Question

Why is the Hubbard term subtracted from the band energy, and how does it screen charge transfer?

I am adding a charge penalty E_U = (U/2) Σ_i (q_i − q_i0)² to a tight-binding model of zinc-blende SiC. The penalty is positive, yet the total energy is written as E_band − (U/2) Σ_i (q_i² − q_i0²) + E_rep. Where does the minus sign come from? Under what conditions is the charge transfer given by δq = (1 − χU)⁻¹ δq_bare, and do the atoms become neutral as 1/U when U grows? I would like to see this in a case small enough to solve by hand.

Answer

The minus sign removes energy that the shifted levels count in excess. The screening formula is a linearisation if χ is taken at zero shift, and it holds for any U if χ is averaged over the shifts and the gap stays open as they are switched on. The 1/U law holds when finite level shifts can make the atoms neutral. I will derive each statement and compare it with a two-level model of the Si–C bond.

1. The energy and its double counting

Take a finite system or a periodic cell with an orthonormal basis of atomic orbitals and a fixed number of electrons at zero temperature. Each occupied level holds two electrons, and a gap separates occupied from empty levels. Let ρ be the spin-summed density matrix and P_i the projector on the orbitals of atom i. Then q_i = Tr(ρP_i) counts the electrons on that atom. The reference count q_i0 is that of the neutral atom unless stated otherwise, and δq_i = q_i − q_i0 is positive for an excess of electrons.

One constant U ≥ 0 serves for all atoms, and the model has no Coulomb term between different atoms. The bare Hamiltonian H₀ and the repulsion E_rep depend on the atomic positions and not on ρ. The energy is defined as

E[ρ] = Tr(ρH₀) + (U/2) Σ_i δq_i² + E_rep.   (1)

A small change dρ changes E by Tr(H dρ), where

H = H₀ + Σ_i v_i P_i,   v_i = U δq_i.   (2)

An atom with excess electrons therefore has its levels raised. Call ρ self-consistent if it is the ground state of the H built from its own charges. Because (1) is quadratic in ρ, any other density matrix ρ′ with the same electron number obeys

E[ρ′] − E[ρ] = Tr((ρ′ − ρ)H) + (U/2) Σ_i (q′_i − q_i)².   (3)

For a self-consistent ρ the first term is positive, by the variational principle and the gap, and the second is not negative. A self-consistent solution is thus the unique minimum of (1).

The band energy is the sum of the occupied eigenvalues of H, each taken twice:

E_band = Tr(ρH) = Tr(ρH₀) + U Σ_i q_i δq_i.

It contains U q_i δq_i for each atom, whereas (1) asks for (U/2) δq_i². The excess follows from the identity q_i δq_i − δq_i²/2 = (q_i² − q_i0²)/2, and removing it gives

E = E_band − (U/2) Σ_i (q_i² − q_i0²) + E_rep.   (4)

The subtracted term equals E_U + U Σ_i q_i0 δq_i. In a neutral system whose atoms all have the same q_i0, the last sum vanishes. The band energy then contains the penalty twice, and (4) takes it out once.

2. The smallest model: one bond

In the zinc-blende structure each atom has four neighbours of the other kind. Give each atom q_i0 = 4 and four sp³ hybrids, one along each bond. The bond-orbital model used here keeps the coupling −V, with V > 0, between the two hybrids of a bond and sets all other couplings to zero. Put the carbon hybrid at −Δ and the silicon hybrid at +Δ, with Δ > 0, which also fixes the zero of energy. Each bond holds two electrons.

We look for a solution with all bonds alike; by (3), such a solution is the minimum. Energies are per formula unit, that is, per one C atom, one Si atom and four bonds.

Define the polarity p so that each carbon hybrid holds 1 + p electrons and each silicon hybrid 1 − p. Four bonds meet at each atom, so

δq_C = 4p,   δq_Si = −4p,

and the shifts (2) are +4Up on carbon and −4Up on silicon. In the basis (C, Si), with matrices written row by row, each bond has

H = [[−x, −V], [−V, x]],   x = Δ − 4Up.   (5)

The eigenvalues are −W and +W, with W = √(V² + x²). The bonding state has the amplitudes √((1 + p)/2) and √((1 − p)/2), where

p = f(x) = x/√(V² + x²).   (6)

Inverting (6) gives x = Vp/√(1 − p²), and equating this to the x of (5) gives the self-consistency condition

Δ = 4Up + Vp/√(1 − p²).   (7)

The right side rises monotonically from 0 to infinity as p goes from 0 to 1, so there is one root. At U = 0 it is the bare polarity p₀ = Δ/√(V² + Δ²). Since (7) is linear in U, the whole solution has a closed form with p as the parameter:

U = Δ/(4p) − V/(4√(1 − p²)),   0 < p ≤ p₀.   (8)

As p falls from p₀ to 0, U rises from 0 to infinity.

3. Double counting in the bond

The density matrix of a bond has diagonal elements 1 ± p and off-diagonal elements √(1 − p²). Inserting it in (1) gives

E = −8[V√(1 − p²) + Δp] + 16Up² + E_rep,   (9)

and dE/dp = 0 reproduces (7).

Now take the route through the eigenvalues. Eight electrons sit at −W, so E_band = −8√(V² + x²). From V/W = √(1 − p²) and x/W = p we have W = V√(1 − p²) + xp, and with x = Δ − 4Up this becomes

E_band = −8[V√(1 − p²) + Δp] + 32Up².   (10)

The term subtracted in (4) is

(U/2) [16(1 + p)² + 16(1 − p)² − 32] = 16Up².

Taking it from (10) and adding E_rep returns (9), as the general statement requires.

For numbers I assume V = 4 eV, Δ = 2 eV and U = 6 eV. These are round model parameters, so the results below belong to the model and not to real SiC. The bare polarity is p₀ = 0.447, and (7) gives p = 0.0714. The transfer to carbon drops from 1.79 to 0.286 electrons. The energies are

Tr(ρH₀) = -33.061 eV,
E_U = 0.489 eV,
E_band = -32.082 eV,
E − E_rep = Tr(ρH₀) + E_U = E_band − E_U = -32.571 eV.

The subtraction also enters the forces. Let a uniform stretch of the bonds change V at fixed Δ and U. Because (9) is stationary in p, the change of p drops out of the derivative:

d(E − E_rep)/dV = −8√(1 − p²) = −7.980.

The band energy exceeds E − E_rep by 16Up², so its derivative has the extra term 32Up dp/dV. Differentiating (7) gives

dp/dV = −[p/√(1 − p²)] / [4U + V/(1 − p²)^(3/2)],

and hence dE_band/dV = −8.015. The double-counting term cancels the difference between the two slopes.

4. Screening

Return to the general system and treat the shifts v_i as independent variables. Define χ_ij = ∂q_i/∂v_j from the ground state of H₀ + Σ_i v_i P_i. First-order perturbation theory for the eigenstates, with n running over occupied and m over empty levels ε, gives

χ_ij = 4 Re Σ_n Σ_m ⟨n|P_i|m⟩⟨m|P_j|n⟩/(ε_n − ε_m).   (11)

One factor 2 is spin, and the other comes from adding the complex conjugate. For any real vector w,

w·χw = 4 Σ_n Σ_m |⟨m| Σ_i w_i P_i |n⟩|²/(ε_n − ε_m) ≤ 0,

because every denominator is negative. The symmetric matrix χ is therefore negative semidefinite. A uniform shift is a null vector, since Σ_i P_i = 1 and ⟨m|n⟩ = 0.

Let δq_bare be the vector δq at v = 0, and switch the shifts on along the path sv, with s from 0 to 1. If the gap stays open on that path, integration gives

δq = δq_bare + χ_av v,   χ_av = ∫₀¹ χ(sv) ds.

Setting v = U δq and solving for δq yields

δq = (1 − χ_av U)⁻¹ δq_bare.   (12)

An average of negative semidefinite matrices is negative semidefinite, so every eigenvalue of 1 − χ_av U is at least 1. The inverse exists, and |δq| ≤ |δq_bare| in the Euclidean norm. However, χ_av depends on the solution. Replacing it by χ at v = 0 gives the formula in your question, which treats the charges as linear in the shifts.

In the bond model, shifts v_C and v_Si on the two sublattices give x = Δ + (v_Si − v_C)/2. The charges are q_C = 4 + 4f(x) and q_Si = 4 − 4f(x), so

χ = −2f′(x) [[1, −1], [−1, 1]],   f′(x) = V²/(V² + x²)^(3/2).   (13)

The sum (11) over the four bonds gives the same matrix. Its eigenvalue is 0 for the vector (1, 1) and −4f′(x) for (1, −1), and δq_bare lies along the second vector.

For U > 0, the average of f′ between Δ and the self-consistent x is the chord slope (p₀ − p)/(4Up). The screening factor in (12) is 1 plus 4U times this slope, which equals p₀/p as it must. Linear response uses the tangent slope at Δ instead:

p_lin = p₀/(1 + 4U f′(Δ)).   (14)

Equations (8) and (14) have the same initial slope, dp/dU = −4p₀ f′(Δ) at U = 0. For x > 0 the function f is concave and lies below its tangent, so p < p₀ − 4Up f′(Δ) for U > 0. This rearranges to p < p_lin: in this model, linear response overestimates the remaining transfer. With the parameters above the screening factor is p₀/p = 6.26, against p₀/p_lin = 5.29.

The table keeps V and Δ fixed and runs through further assumed values of U. The last two columns use the root of (7).

U (eV) | δq_C from (7) | δq_C from (14) | shift U δq_C (eV) | E − E_rep (eV)
0 | 1.79 | 1.79 | 0 | -35.78
0.5 | 1.29 | 1.32 | 0.643 | -34.62
2 | 0.664 | 0.736 | 1.33 | -33.33
6 | 0.286 | 0.338 | 1.71 | -32.57
20 | 0.0952 | 0.117 | 1.90 | -32.19
100 | 0.0198 | 0.0247 | 1.98 | -32.04

5. The limit of large U

By (8), p tends to zero as U grows. Expanding (7) gives Δ = (4U + V)p + O(p³), and therefore

δq_C = Δ/U − ΔV/(4U²) + O(1/U³).   (15)

The transfer vanishes while the shift U δq_C tends to the finite value Δ, which aligns the two hybrids. The penalty E_U = U δq_C² vanishes as Δ²/U, and E − E_rep tends to −V for each of the eight electrons, in total −32 eV, the energy of four nonpolar bonds.

The linear formula (14) gives the same power of U with a different coefficient. Its shift tends to

p₀/f′(Δ) = Δ(1 + Δ²/V²) = 2.50 eV

instead of Δ = 2 eV. The reason is that x travels all the way from Δ to 0, and f′ changes along that path.

A plateau at large U is the mark of the 1/U law when the shift U δq_C is plotted against U, here at fixed V = 4 eV and Δ = 2 eV. The self-consistent curve from (7) and the linear-response curve from (14) agree at small U and then separate. The first approaches Δ from below, while the second crosses Δ and levels off at 2.50 eV.

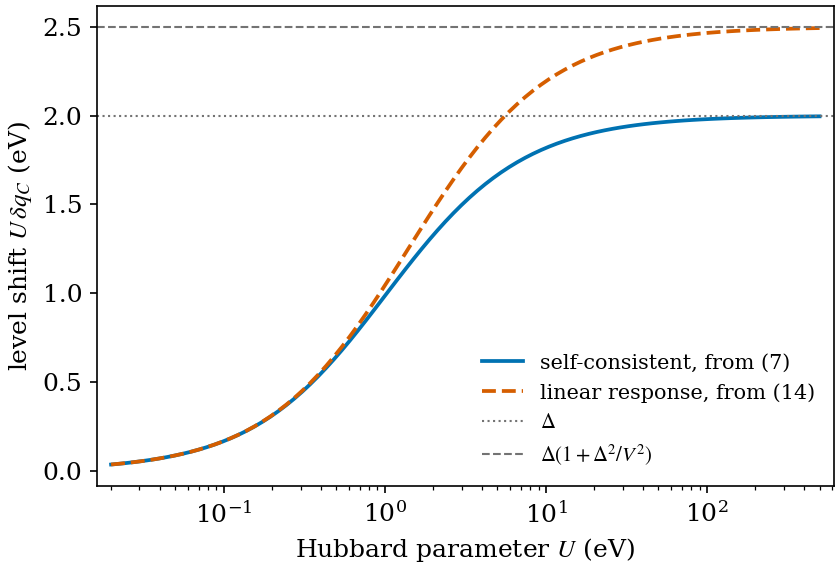

For the general system, suppose that there are finite shifts v* whose ground state ρ* has q_i = q_i0 on every atom. Let H* be the Hamiltonian with those shifts, and let ρ and H be self-consistent at some U > 0. The variational principle, applied to each Hamiltonian in turn, gives

Tr((ρ − ρ*)H) ≤ 0,   Tr((ρ* − ρ)H*) ≤ 0.

In the sum H₀ cancels, leaving (v − v*)·δq ≤ 0. With v = U δq and the Cauchy–Schwarz inequality, U|δq|² ≤ v*·δq ≤ |v*| |δq|, so

|δq| ≤ |v*|/U.   (16)

This bound does not use linear response. In the bond model v* = (Δ, −Δ), and (16) reads δq_C ≤ Δ/U. Every row of the table with U > 0 obeys it, and by (15) the ratio of its two sides tends to 1.

To see that semidefiniteness is not enough for the 1/U law, keep the same bond but change the reference counts to eight on carbon and zero on silicon. These counts require p = 1, which (6) reaches at no finite x, while χ is still the negative semidefinite matrix (13). Put η = 1 − p. Then δq_C = −4η and δq_Si = 4η, and self-consistency becomes

Δ + 4Uη = V(1 − η)/√(η(2 − η)).

For large U, η is small and the right side approaches V/√(2η), so η³U² tends to V²/32. The deviation from the reference counts now falls as U^(−2/3), more slowly than 1/U. Semidefiniteness of χ thus ensures that the penalty does not increase |δq|, and the 1/U bound (16) rests on the further premise that finite shifts can produce the reference charges.